\section*{Precursor surge from a run--vent pressure imbalance}

\subsection*{Statement}

A source line of volume $V$ is fed at a constant total molar rate $F$ with gas of source mole fraction $y$. At time $t=0$ its outlet is switched from the vent manifold to the run manifold. Let $p_0$ be the line pressure at the switch, $p_\infty$ the steady line pressure finally reached on the run side, and
\begin{equation}
D=p_0-p_\infty .
\label{eq:D}
\end{equation}
The source delivered to the run manifold in excess of the steady supply $yF$ is then
\begin{equation}
E=\frac{yVD}{RT},
\label{eq:main}
\end{equation}
where $R$ is the molar gas constant and $T$ the line temperature. At given $D$, the valve conductance sets the duration and the height of the surge but not its integral. The excess equals the steady supply over the time
\begin{equation}
t_E=\frac{E}{yF}=\frac{VD}{RTF},
\label{eq:te}
\end{equation}
which does not contain $y$. A negative $D$ gives a deficit of the same form.

The reference pressure in $D$ is the final pressure of the line, not that of the run manifold. The two differ by the pressure drop that carries $F$ through the run valve.

\subsection*{Premises and conventions}

Pressures are absolute, and all flows are molar. Flow from the line into the run manifold is positive. The premises are as follows.

\begin{enumerate}
\item The volume $V$ is rigid and comprises all the space between the flow controller and the switching valve. The gas is ideal. At the switch and in the final state, its pressure and temperature are uniform, and the temperature is $T$ in both states.
\item The feed $F>0$ and its source fraction $y$ are constant and do not respond to the line pressure.
\item The source is neither consumed, formed nor adsorbed in the line.
\item At the switch the line is filled with gas of uniform source fraction $y$. At long times its pressure tends to $p_\infty$ and its source fraction tends to $y$ throughout.
\item The switch is instantaneous. After it, the run valve is the sole outlet.
\end{enumerate}

Let $J(t)$ be the net molar flow of source through the run valve. The excess delivered up to time $t$ is defined by
\begin{equation}
E(t)=\int_0^t\left[J(t')-yF\right]dt',
\qquad E=\lim_{t\to\infty}E(t).
\label{eq:def}
\end{equation}
The comparison is thus with a supply that steps from zero to $yF$ at the switch.

\subsection*{Proof}

Let $N(t)$ be the amount of source in the line. By premises 2, 3 and 5, it changes through the feed and the run valve alone:
\begin{equation}
\frac{dN}{dt}=yF-J(t).
\label{eq:balance}
\end{equation}
Integration from $0$ to $t$ and comparison with Eq.~(\ref{eq:def}) give
\begin{equation}
E(t)=N(0)-N(t).
\label{eq:inventory}
\end{equation}
The excess delivered is the loss of source inventory in the line. No flow law has been used.

In the initial state the total amount of gas is $p_0V/(RT)$ by the ideal gas law, and a fraction $y$ of it is source. In the final state the same holds with $p_\infty$. Hence
\begin{equation}
N(0)=\frac{yVp_0}{RT},\qquad
\lim_{t\to\infty}N(t)=\frac{yVp_\infty}{RT}.
\label{eq:ends}
\end{equation}
The limit in Eq.~(\ref{eq:def}) therefore exists, and subtraction gives
\begin{equation}
E=\frac{yV(p_0-p_\infty)}{RT}=\frac{yVD}{RT},
\end{equation}
which is Eq.~(\ref{eq:main}). Division by $yF$ gives Eq.~(\ref{eq:te}).

The proof compares two states. A temporary change of gas temperature during the expansion, or a temporary change of manifold pressure, leaves $E$ unchanged as long as the initial and final states stay the same.

\subsection*{Excess at the reactor inlet}

Let the run manifold between the valve and the reactor inlet neither consume nor adsorb the source, and let $M(t)$ be its source inventory. The source that has passed the inlet by time $t$ is
\begin{equation}
Q(t)=\int_0^t J(t')\,dt'+M(0)-M(t).
\end{equation}
Compare this with a balanced switch, for which $D=0$ and $J=yF$ at all times $t>0$. Let both cases start with the same manifold inventory and tend to the same steady state. The terms $M(0)$ cancel in the difference, and the difference of the terms $M(t)$ tends to zero. With the balanced case marked by a superscript b,
\begin{equation}
\lim_{t\to\infty}\left[Q(t)-Q^{\mathrm b}(t)\right]
=\lim_{t\to\infty}\int_0^t\left[J(t')-yF\right]dt'=E .
\label{eq:inlet}
\end{equation}
The manifold can delay and spread the surge, but the integrated excess at the inlet is again $E$.

\subsection*{From manifold pressures to $D$}

Let the vent and run valves obey linear flow laws with molar conductances $C_v$ and $C_r$, so that each passes its conductance times the pressure drop across it. Let $p_v$ be the vent manifold pressure before the switch and $p_r$ the final run manifold pressure, with the flow of the switched line included. If the line was steady on the vent side, both valves carry $F$ in their respective steady states:
\begin{equation}
p_0=p_v+\frac{F}{C_v},\qquad
p_\infty=p_r+\frac{F}{C_r}.
\label{eq:steady}
\end{equation}
The pressure excess is therefore
\begin{equation}
D=(p_v-p_r)+F\left(\frac1{C_v}-\frac1{C_r}\right).
\label{eq:valves}
\end{equation}
For equal conductances, $D$ is the difference of the manifold pressures. For unequal conductances, equal manifold pressures still leave a surge or a deficit. The balance condition is $D=0$, that is, equal steady line pressures on the two sides.

If the quantity measured is the initial line pressure above the run manifold, $D_m=p_0-p_r$, then Eq.~(\ref{eq:steady}) gives
\begin{equation}
D=D_m-\frac{F}{C_r},\qquad
E=\frac{yV}{RT}\left(D_m-\frac{F}{C_r}\right).
\label{eq:gauge}
\end{equation}
At fixed $D_m$ the excess does depend on the conductance. The independence stated above refers to fixed $D$.

\subsection*{Time course for a linear valve}

Now let the line be isothermal and of uniform pressure $p(t)$ throughout the relaxation, and let $p_r$ be constant. Write $C$ for $C_r$. The total outflow is $G=C(p-p_r)$, and the balance of all gas in the line reads
\begin{equation}
\frac{V}{RT}\frac{dp}{dt}=F-C(p-p_r)=-C(p-p_\infty).
\label{eq:ode}
\end{equation}
The second form follows from $F=C(p_\infty-p_r)$. With $p(0)=p_\infty+D$ the solution is
\begin{equation}
p(t)=p_\infty+D\,e^{-t/\tau},\qquad \tau=\frac{V}{RTC},
\label{eq:tau}
\end{equation}
and the outflow is
\begin{equation}
G(t)=F+CD\,e^{-t/\tau}.
\label{eq:G}
\end{equation}

For $D>0$ the outflow stays positive, so no manifold gas enters the line. The initial gas and the feed both have source fraction $y$, so the outflow has it too, and $J=yG$. The excess delivered up to time $t$ is
\begin{equation}
E(t)=yCD\int_0^t e^{-t'/\tau}dt'
=\frac{yVD}{RT}\left(1-e^{-t/\tau}\right),
\label{eq:partial}
\end{equation}
because $C\tau=V/(RT)$. The conductance cancels in the limit: doubling $C$ doubles the initial excess flow and halves its decay time. A fraction $q$ of the excess has passed the valve after
\begin{equation}
t_q=\tau\ln\frac1{1-q}.
\label{eq:tq}
\end{equation}
The initial outflow relative to the steady one is
\begin{equation}
\frac{G(0)}F=1+\frac{CD}{F}=1+\frac{t_E}{\tau}.
\label{eq:peak}
\end{equation}

\subsection*{Check with a quadratic flow law}

The cancellation does not rest on linearity. Let the outflow instead be $G=K(p^2-p_r^2)$ with constant $K>0$, and let $D>0$. The steady state obeys $F=K(p_\infty^2-p_r^2)$, so
\begin{equation}
\frac{V}{RT}\frac{dp}{dt}=-K(p^2-p_\infty^2).
\end{equation}
Separation of variables shows that $\ln[(p-p_\infty)/(p+p_\infty)]$ falls linearly in time. Define
\begin{equation}
a=\frac{D}{2p_\infty+D},\qquad
\tau_K=\frac{V}{2RTKp_\infty},\qquad
z=a\,e^{-t/\tau_K}.
\end{equation}
The solution with $p(0)=p_\infty+D$ is then
\begin{equation}
p=p_\infty\frac{1+z}{1-z},\qquad
p^2-p_\infty^2=\frac{4p_\infty^2z}{(1-z)^2}.
\end{equation}
As before, $J=yG$. Since $dt=-\tau_K\,dz/z$, the excess is
\begin{equation}
E=4yK\tau_Kp_\infty^2\int_0^a\frac{dz}{(1-z)^2}
=4yK\tau_Kp_\infty^2\,\frac{a}{1-a}.
\end{equation}
With $a/(1-a)=D/(2p_\infty)$ this becomes $2yK\tau_Kp_\infty D=yVD/(RT)$. The pressure decay is no longer a single exponential, but the integral of the excess source flow $J-yF$ is still that of Eq.~(\ref{eq:main}).

\subsection*{Deficit and backflow}

For $D<0$ the line must fill before it delivers its full flow. With the linear valve, Eq.~(\ref{eq:G}) gives $G(0)=F+CD$. If $D\geq -F/C$, no gas flows back, the line keeps the source fraction $y$, and premise 4 holds.

If $D<-F/C$, manifold gas enters the line until $G$ changes sign at
\begin{equation}
t_1=\tau\ln\frac{-CD}{F}.
\label{eq:t1}
\end{equation}
It remains to show that the source fraction recovers. Let the line be well mixed, with total amount of gas $n=pV/(RT)$ and source fraction $x$. For $t>t_1$ the outflow carries the fraction $x$, so
\begin{equation}
\frac{d(nx)}{dt}=yF-xG,\qquad \frac{dn}{dt}=F-G.
\end{equation}
Multiplying the second equation by $x$ and subtracting it from the first gives
\begin{equation}
n\frac{dx}{dt}=F(y-x).
\label{eq:flush}
\end{equation}
Since $p$ rises towards $p_\infty$, the amount $n$ stays below $n_\infty=p_\infty V/(RT)$. Therefore
\begin{equation}
|y-x(t)|\leq |y-x(t_1)|\,e^{-F(t-t_1)/n_\infty},
\end{equation}
and $x$ tends to $y$. Premise 4 is met, and Eq.~(\ref{eq:main}) gives the net deficit, with the source carried back into the line counted as negative delivery.

\subsection*{Illustration: arsine at an InP--InGaAs interface}

An arsine line of volume 30 cm$^3$ is switched to the run manifold when growth changes from InP to InGaAs. Its pressure at the switch exceeds its final steady pressure by $D=$ 10 mbar, that is, 1000 Pa. The model further uses an assumed line temperature of 300 K, an assumed arsine fraction $y=$ 0.5 in the feed, an assumed total feed of 40 $\mu$mol/s and a linear run valve of assumed conductance 100 nmol/(s\,Pa).

The line releases a total gas excess $VD/(RT)$ of 12.0 $\mu$mol. The arsine part is
\begin{equation}
E=\frac{yVD}{RT},
\end{equation}
which amounts to 6.01 $\mu$mol. By Eq.~(\ref{eq:te}) this equals the steady arsine supply over 0.301 s. An InGaAs layer growing at an assumed rate of 0.5 nm/s thickens by 0.150 nm in that time. The surge thus adds the arsine dose that the steady feed would supply during the growth of this thickness.

The table gives the time course for the assumed conductance, for half of it and for twice its value, all at the same $D$. The decay time follows from Eq.~(\ref{eq:tau}), and the initial flow ratio from Eq.~(\ref{eq:peak}). The time $t_q$ from Eq.~(\ref{eq:tq}) is that at which 95\,\% of the excess has passed the valve.

\begin{center}
\begin{tabular}{ccccc}
\hline
$C$ in nmol/(s\,Pa) & $\tau$ in s & $G(0)/F$ & $t_q$ in s & $E$ in $\mu$mol \\
\hline
50 & 0.241 & 2.25 & 0.721 & 6.01 \\
100 & 0.120 & 3.50 & 0.360 & 6.01 \\
200 & 0.0601 & 6 & 0.180 & 6.01 \\
\hline
\end{tabular}
\end{center}

The last column is the same in every row, as Eq.~(\ref{eq:main}) requires.

The three conductances of the table are compared in the figure through the arsine excess $E(t)$ of Eq.~(\ref{eq:partial}), with $D=$ 1000 Pa, $V=$ 30 cm$^3$, $T=$ 300 K and $y=$ 0.5 held fixed. A larger conductance delivers the excess sooner, but all three curves approach the same limit $E=$ 6.01 $\mu$mol.

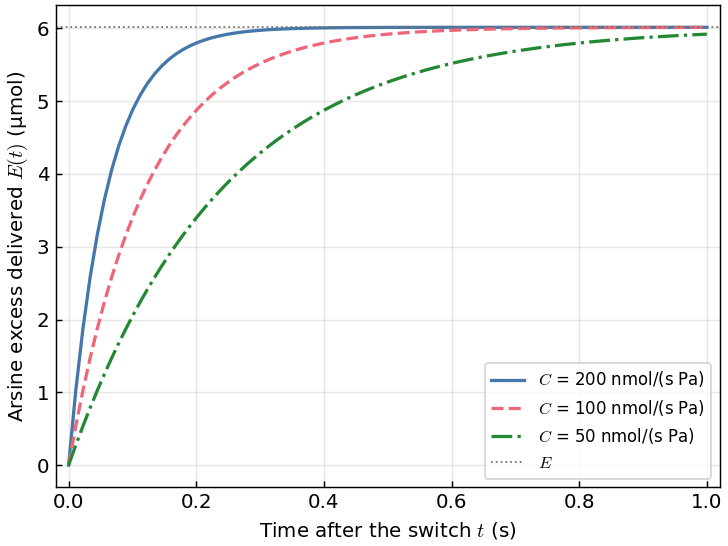

The reference pressure matters in this model. At the assumed conductance, the steady drop $F/C$ across the run valve is 400 Pa. Had the stated excess been measured above the run manifold pressure, Eq.~(\ref{eq:gauge}) would give an arsine excess of 3.61 $\mu$mol instead of 6.01 $\mu$mol.